For a closed-shell molecule at $\mathbf r=(\mathbf R,z)$ above a metal, the repulsion and the decay of its corrugation read
\begin{equation}
V_R(\mathbf r)=\int^{E_F}\! g(E)\,\rho(\mathbf r,E)\,dE ,\qquad
\frac{|V_{\mathbf G}(z)|}{V_0(z)}\propto e^{-2z\left(\sqrt{\kappa_F^2+G^2/4}-\kappa_F\right)} .
\label{claim}
\end{equation}
Here $\rho$ is the local density of states of the bare surface, summed over spin, $g$ is fixed by the forward amplitude for electron scattering off the molecule, and $V_{\mathbf G}$ is the lateral Fourier component of $V_R$. Both relations are leading laws for large $z$.

\paragraph{The premises.}
Energies are counted from the vacuum level, so $E_F=-\Phi$ with $\Phi$ the work function, and the temperature is zero. Four premises are used.

(i) $V_R$ is defined as the change in the sum of the occupied substrate one-electron energies when the molecule is added. The substrate potential and the number of electrons of each spin stay fixed. Van der Waals attraction is a separate term and is left out.

(ii) For $z>0$ the bare potential is zero. Hence every substrate state with $E<0$ obeys $\nabla^2\psi=\kappa^2\psi$ there, with $\kappa=\sqrt{2m|E|}/\hbar$.

(iii) The molecule acts on both spins through a repulsive, spherically symmetric pseudopotential that couples to $s$ waves,
\begin{equation}
\hat V=\lambda\,|\chi\rangle\langle\chi|,\qquad \chi(s)=\frac{\delta(s-a)}{4\pi a^2},\qquad \lambda>0 ,
\label{pseudo}
\end{equation}
where $s$ is the distance from the molecule's centre and $a<z$. The molecule's own occupied level is not counted in $V_R$. Its effect on the substrate electrons, orthogonality included, is represented by $\hat V$.

(iv) The surface is periodic, and its spectral weights, defined below, are bounded and continuous.

\paragraph{The sum of the level shifts.}
Take one spin and a large finite system with levels $E_j$ and states $|j\rangle$. The perturbed levels $E'_j$ are the zeros of
\begin{equation}
D(E)=1-\lambda\sum_j\frac{|\langle\chi|j\rangle|^2}{E-E_j}
=\prod_j\frac{E-E'_j}{E-E_j} .
\label{secular}
\end{equation}
The product form is the determinant identity for a perturbation of rank one. Between neighbouring poles $D$ rises from $-\infty$ to $+\infty$, because its derivative is positive. There is thus one zero in each gap, and $E_j<E'_j<E_{j+1}$. A level that does not couple to $\chi$ stays where it is. The order of the coupled levels is therefore kept, and no shift exceeds the spacing to the next coupled level.

Let $\xi(E)$ be the number of levels that have moved from below $E$ to above $E$. Each shift is the length of the energy interval that its level has crossed, so
\begin{equation}
\sum_{j\ \rm occ}(E'_j-E_j)=\int^{E_F}\xi(E)\,dE .
\label{count}
\end{equation}
The part above $E_F$ comes from the last occupied level and vanishes with the level spacing.

\paragraph{The count of shifted levels as a phase.}
Evaluate the product in \eqref{secular} at $E+i\eta$ with small $\eta>0$. A factor $E+i\eta-E'_j$ has phase $\pi$ if $E'_j$ lies above $E$ and phase $0$ if it lies below. The same holds for the denominators. The phase of $D$ is then $\pi$ times the gain in the number of levels above $E$, which is $\pi\xi(E)$.

Now let the system grow before $\eta\to0$. This averages $\xi$ over a narrow window and leaves the integral \eqref{count} unchanged. The sum in \eqref{secular} becomes $\langle\chi|\hat G|\chi\rangle$, where $\hat G$ is the Green operator of the bare surface. Its imaginary part is $-\pi\rho_\chi$ with $\rho_\chi(E)=\sum_j|\langle\chi|j\rangle|^2\delta(E-E_j)$. Therefore
\begin{equation}
\xi(E)=\frac1\pi\arctan\frac{\pi\lambda\rho_\chi(E)}{1-\lambda\,{\rm Re}\langle\chi|\hat G(E)|\chi\rangle} .
\label{phase}
\end{equation}

For $z,z'>0$ the difference between $\hat G$ and the free Green operator $\hat G_0$ solves the wave equation without a source in both arguments and decays upward. It is a superposition of products of evanescent waves, each falling at least as fast as $e^{-\kappa z}$. On the shell the difference is therefore at most of order $e^{-2\kappa z}$, and so is $\rho_\chi$. The leading term at large $z$ follows by replacing the arctangent by its argument and $\hat G$ by $\hat G_0$:
\begin{equation}
\xi(E)=\frac{\lambda\,\rho_\chi(E)}{1-\lambda\langle\chi|\hat G_0(E)|\chi\rangle} .
\label{xi}
\end{equation}
For $E<0$ the free matrix element is real and negative, so the denominator exceeds 1 and $\xi$ is positive. This is the origin of the repulsion. The strength $\lambda$ need not be small, since the expansion parameter is the tail of the metal states at the molecule.

\paragraph{Why the density of states at one point suffices.}
The overlap $\langle\chi|\psi\rangle$ is the mean of $\psi$ over a sphere of radius $a$. Let $M(s)$ be the mean over a sphere of radius $s$ about $\mathbf r$. Averaging $\nabla^2\psi=\kappa^2\psi$ over angles gives
\begin{equation}
M''+\frac2s M'=\kappa^2M,\qquad M(0)=\psi(\mathbf r)
\quad\Rightarrow\quad
M(a)=\psi(\mathbf r)\,\frac{\sinh\kappa a}{\kappa a} ,
\label{mean}
\end{equation}
because the second solution, $\cosh(\kappa s)/s$, is singular at $s=0$. The factor depends on the energy but not on the lateral wave vector. Two states of equal energy, one smooth and one strongly modulated along the surface, thus have the same ratio of overlap to local amplitude. Squaring gives $\rho_\chi(E)=(\sinh\kappa a/\kappa a)^2\rho(\mathbf r,E)$ for each spin. Inserting this in \eqref{xi} and \eqref{count}, and adding the spins, yields the first relation in \eqref{claim} with
\begin{equation}
g(E)=\left(\frac{\sinh\kappa a}{\kappa a}\right)^{\!2}\frac{\lambda}{1-\lambda\langle\chi|\hat G_0(E)|\chi\rangle} .
\label{g}
\end{equation}

\paragraph{The closed form of $g$.}
The free Green function is $-(2m/\hbar^2)\,e^{-\kappa d}/(4\pi d)$ at separation $d$. For two independent points on the shell, $d$ runs from 0 to $2a$ with probability density $d/(2a^2)$. Hence
\begin{equation}
\langle\chi|\hat G_0|\chi\rangle=-\frac{2m}{\hbar^2}\int_0^{2a}\frac{e^{-\kappa d}}{8\pi a^2}\,\mathrm{d}d
=-\frac{2m}{\hbar^2}\,\frac{e^{-\kappa a}\sinh\kappa a}{4\pi\kappa a^2} .
\label{self}
\end{equation}
In the limit $\lambda\to\infty$, which makes the shell impenetrable to $s$ waves, \eqref{g} becomes
\begin{equation}
g(E)=\frac{2\pi\hbar^2}{m}\,\frac{e^{\kappa a}\sinh\kappa a}{\kappa}
=\frac{\pi\hbar^2}{m\kappa}\left(e^{2\kappa a}-1\right) .
\label{ghard}
\end{equation}
This $g$ has the dimension of energy times volume, as it must when $\rho$ is a number of states per energy and volume.

\paragraph{The forward scattering amplitude: sign, factor and continuation.}
Let a free electron of energy $\hbar^2k^2/2m>0$ meet the same scatterer, and define $f$ by the outgoing wave $f e^{iks}/s$ for unit incident amplitude. The Lippmann--Schwinger equation for \eqref{pseudo} is algebraic and gives
\begin{equation}
f(k)=-\frac{m}{2\pi\hbar^2}\left(\frac{\sin ka}{ka}\right)^{\!2}\frac{\lambda}{1-\lambda\langle\chi|\hat G_0|\chi\rangle} .
\label{f}
\end{equation}
Setting $k=i\kappa$ turns $\sin(ka)/(ka)$ into $\sinh(\kappa a)/(\kappa a)$ and the outgoing Green function into the decaying one. Comparison with \eqref{g} gives
\begin{equation}
g(E)=-\frac{2\pi\hbar^2}{m}\,f(i\kappa) .
\label{gf}
\end{equation}
For $\lambda\to\infty$ the $s$ wave outside the shell is proportional to $\sin[k(s-a)]/s$. Its phase shift is $-ka$ and $f(k)=-e^{-ika}\sin(ka)/k$, which reproduces \eqref{ghard}.

The word ``forward'' enters because a level shift is diagonal: the same state stands on both sides of the scattering operator. An evanescent wave has the complex wave vector $(\mathbf Q,i\sqrt{\kappa^2+Q^2})$. The square of this vector is $-\kappa^2$. An $s$-wave amplitude depends on that square and not on an angle, so \eqref{gf} needs no further convention about direction.

\paragraph{The Fourier component $\mathbf G$: one integral over the whole plane.}
Let $\mathbf K$ be the Bloch vector of a state in the surface Brillouin zone, $n$ its remaining labels including spin, and $A$ the surface area. By premise (ii),
\begin{equation}
\psi_{\mathbf Kn}=\frac1{\sqrt A}\sum_{\mathbf Q}c_{\mathbf Kn}(\mathbf Q)\,e^{i\mathbf Q\cdot\mathbf R-\kappa_Qz},
\qquad \kappa_Q=\sqrt{\kappa^2+Q^2} ,
\label{bloch}
\end{equation}
where $\mathbf Q$ runs over $\mathbf K$ plus all reciprocal lattice vectors. In $|\psi_{\mathbf Kn}|^2$ the factor $e^{i\mathbf G\cdot\mathbf R}$ comes from pairs $\mathbf Q$ and $\mathbf Q+\mathbf G$. Summing over $\mathbf K$ in the zone and over the reciprocal lattice covers the plane of $\mathbf Q$ once, so
\begin{equation}
\rho_{\mathbf G}(z,E)=\int d^2Q\;B_{\mathbf G}(\mathbf Q,E)\,e^{-z(\kappa_Q+\kappa_{|\mathbf Q+\mathbf G|})} ,
\label{rhoG}
\end{equation}
\begin{equation}
B_{\mathbf G}(\mathbf Q,E)=\frac1{(2\pi)^2}\sum_n\delta(E-E_{\mathbf Kn})\,c^*_{\mathbf Kn}(\mathbf Q)\,c_{\mathbf Kn}(\mathbf Q+\mathbf G) .
\label{B}
\end{equation}
These $B_{\mathbf G}$ are the spectral weights of premise (iv). The sum over $n$ includes the motion normal to the surface.

\paragraph{The slowest decay: a triangle inequality.}
Regard $(\kappa,-\mathbf Q)$ and $(\kappa,\mathbf Q+\mathbf G)$ as two vectors with three components. Their lengths are the two decay constants in \eqref{rhoG}, and their sum is $(2\kappa,\mathbf G)$. Therefore
\begin{equation}
\kappa_Q+\kappa_{|\mathbf Q+\mathbf G|}\;\ge\;\sqrt{4\kappa^2+G^2}=2q,\qquad q=\sqrt{\kappa^2+G^2/4} .
\label{triangle}
\end{equation}
Equality requires parallel vectors. As their first components agree, the vectors must then coincide, which gives $\mathbf Q=-\mathbf G/2$. For $\mathbf G=0$ the same argument gives $\mathbf Q=0$ and the exponent $2\kappa$.

The slowest contribution to the corrugation thus comes from two evanescent beams with lateral wave vectors $\pm\mathbf G/2$. They decay equally fast and form a standing wave. For the shortest reciprocal vector along either axis of a rectangular lattice, $\mathbf G/2$ is the midpoint of a zone edge. For $\mathbf G$ equal to twice a reciprocal vector, $\mathbf G/2$ folds back to the zone centre.

A state at the zone centre can also feed $\mathbf G$, by interference of its beams $\mathbf Q=0$ and $\mathbf Q=\mathbf G$. Its exponent is $\kappa+\sqrt{\kappa^2+G^2}$. By \eqref{triangle} this is larger than $2q$, and the contribution dies out sooner.

\paragraph{The prefactors: the powers of $z$ cancel.}
An exponent alone does not settle a ratio, because each integral also carries a power of $z$. Put $\mathbf Q=-\mathbf G/2+\mathbf p$, with $p_\parallel$ along $\mathbf G$ and $p_\perp$ across it. To second order,
\begin{equation}
\kappa_Q+\kappa_{|\mathbf Q+\mathbf G|}=2q+\frac{\kappa^2}{q^3}\,p_\parallel^2+\frac1q\,p_\perp^2 .
\label{expand}
\end{equation}
The terms linear in $\mathbf p$ cancel between the two beams. With a weight that is continuous and nonzero at the minimum, Laplace's method gives
\begin{equation}
\rho_{\mathbf G}(z,E)\simeq B_{\mathbf G}(-\tfrac12\mathbf G,E)\,\frac{\pi q^2}{\kappa z}\,e^{-2qz} .
\label{lateral}
\end{equation}

The energy integral is dominated by its upper end, since $q$ is smallest there. From $q^2=2m|E|/\hbar^2+G^2/4$ one finds $q\simeq q_F+m(E_F-E)/(\hbar^2q_F)$, where the subscript $F$ marks values at $E_F$. Integration over $E_F-E$ supplies the factor $\hbar^2q_F/(2mz)$, and
\begin{equation}
V_{\mathbf G}(z)\simeq g(E_F)\,B_{\mathbf G}(-\tfrac12\mathbf G,E_F)\,
\frac{\pi\hbar^2q_F^3}{2m\kappa_Fz^2}\,e^{-2q_Fz} .
\label{VG}
\end{equation}
The average $V_0$ follows by setting $\mathbf G=0$ and $q_F=\kappa_F$. Both components carry $z^{-2}$, so
\begin{equation}
\frac{V_{\mathbf G}(z)}{V_0(z)}\simeq
\frac{B_{\mathbf G}(-\frac12\mathbf G,E_F)}{B_0(0,E_F)}\left(\frac{q_F}{\kappa_F}\right)^{\!3}
e^{-2z(q_F-\kappa_F)} .
\label{ratio}
\end{equation}
This is the second relation in \eqref{claim} with its prefactor. The scattering function has cancelled: at large $z$ the molecule enters the repulsion through the common factor $g(E_F)$, and the surface sets the relative corrugation.

\paragraph{What the Fermi level must supply.}
Equation \eqref{ratio} needs $B_0$ nonzero at the zone centre and $B_{\mathbf G}$ nonzero at $-\mathbf G/2$, both at $E_F$. For the second condition, the presence of states at $E_F$ is not enough. Standing waves of cosine and sine type have products $c^*c$ of opposite sign in \eqref{B}, and equal weights of the two at one energy would cancel.

Suppose instead that $B_{\mathbf G}$ vanishes for all $\mathbf Q$ in an interval $\Delta$ below $E_F$ and is nonzero at $-\mathbf G/2$ just beneath it. The upper end of the energy integral for $V_{\mathbf G}$ then moves down by $\Delta$, while that for $V_0$ stays. In the exponent, $q_F$ is replaced by
\begin{equation}
q_\Delta=\sqrt{\frac{2m(\Phi+\Delta)}{\hbar^2}+\frac{G^2}{4}} ,
\label{qdelta}
\end{equation}
and the corrugation decays faster.

\paragraph{The corrugation: from energy to height, and to density.}
Consider the contour $V_R=\text{const}$ with one pair $\pm\mathbf G$ present. Its height is $\bar z+h(\mathbf R)$, and to first order $V_0'(\bar z)h+2|V_{\mathbf G}|\cos(\mathbf G\cdot\mathbf R+\varphi)=0$, with $\varphi$ the phase of $V_{\mathbf G}$. At large $z$ the slope is $V_0'\simeq-2\kappa_FV_0$, so
\begin{equation}
h(\mathbf R)=\frac{|V_{\mathbf G}|}{\kappa_FV_0}\,\cos(\mathbf G\cdot\mathbf R+\varphi) .
\label{height}
\end{equation}
The height modulation has the same exponential decay as the energy ratio.

Since the energy integral is dominated by its upper end and $g$ is continuous there, each component whose weight $B_{\mathbf G}(-\frac12\mathbf G,E_F)$ is nonzero, as \eqref{ratio} requires, also satisfies $V_{\mathbf G}\simeq g(E_F)\,n_{\mathbf G}$, where $n$ is the electron density of the bare surface. If this holds for all components, the contours of $V_R$ become contours of $n$ at large $z$.

\paragraph{A model of H$_2$ on Ni(110).}
The model has d states at the Fermi level, which are taken to provide the nonzero weights at the midpoints of the zone edges. The work function is the compiled polycrystalline value for Ni, $\Phi=5.02$~eV (Tran 2019), used here for the (110) face. It gives $\kappa_F=1.15$~\AA$^{-1}$.

The unreconstructed (110) face of an fcc crystal with cubic lattice constant $a_c$ has a rectangular cell with side $a_c$ across the close-packed rows and $a_c/\sqrt2$ along them. With an assumed $a_c=3.5$~\AA, the shortest reciprocal vectors are $2\pi/a_c=1.80$~\AA$^{-1}$ across the rows and $2\sqrt2\,\pi/a_c=2.54$~\AA$^{-1}$ along them. The corresponding values of $q_F$ are 1.46 and 1.71~\AA$^{-1}$.

By \eqref{ratio} the relative corrugation falls by a factor $e$ over the length $1/[2(q_F-\kappa_F)]$. This is 1.62~\AA{} for the corrugation across the rows and 0.887~\AA{} for that along them. Raising the molecule by 1.0~\AA{} multiplies the first by 0.539 and the second by 0.324, when the leading law is used. The relative modulation with the shorter period decays faster.

If the weights for the corrugation across the rows were missing within an assumed $\Delta=1.0$~eV below $E_F$, \eqref{qdelta} would shorten the first length to 1.26~\AA. In this model the d states at the Fermi level therefore carry the corrugation farther out.

The decay length of the relative corrugation is plotted against the lateral period $2\pi/G$ for $\Phi=5.02$~eV, once with weights reaching up to $E_F$ and once with weights missing within $\Delta=1.0$~eV below it; vertical lines mark the two periods of the model surface. Both lengths grow with the period, and the missing weights shorten the decay length more strongly at longer periods.

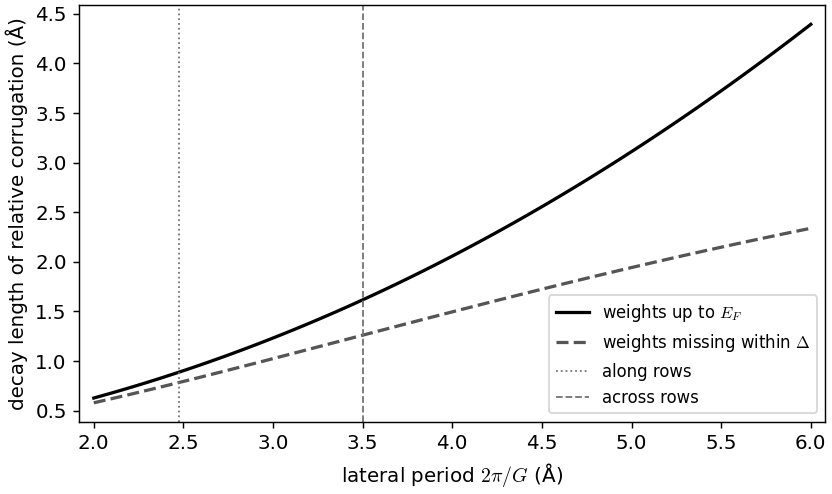

For the size of the repulsion, take H$_2$ as an impenetrable $s$-wave shell of assumed radius $a=1.0$~\AA. Equation \eqref{ghard} then gives $g(E_F)=186$~eV\,\AA$^3$. In the large-$z$ limit the contour $V_R=60$~meV is the surface on which the bare electron density equals $V_R/g(E_F)=0.322$~nm$^{-3}$.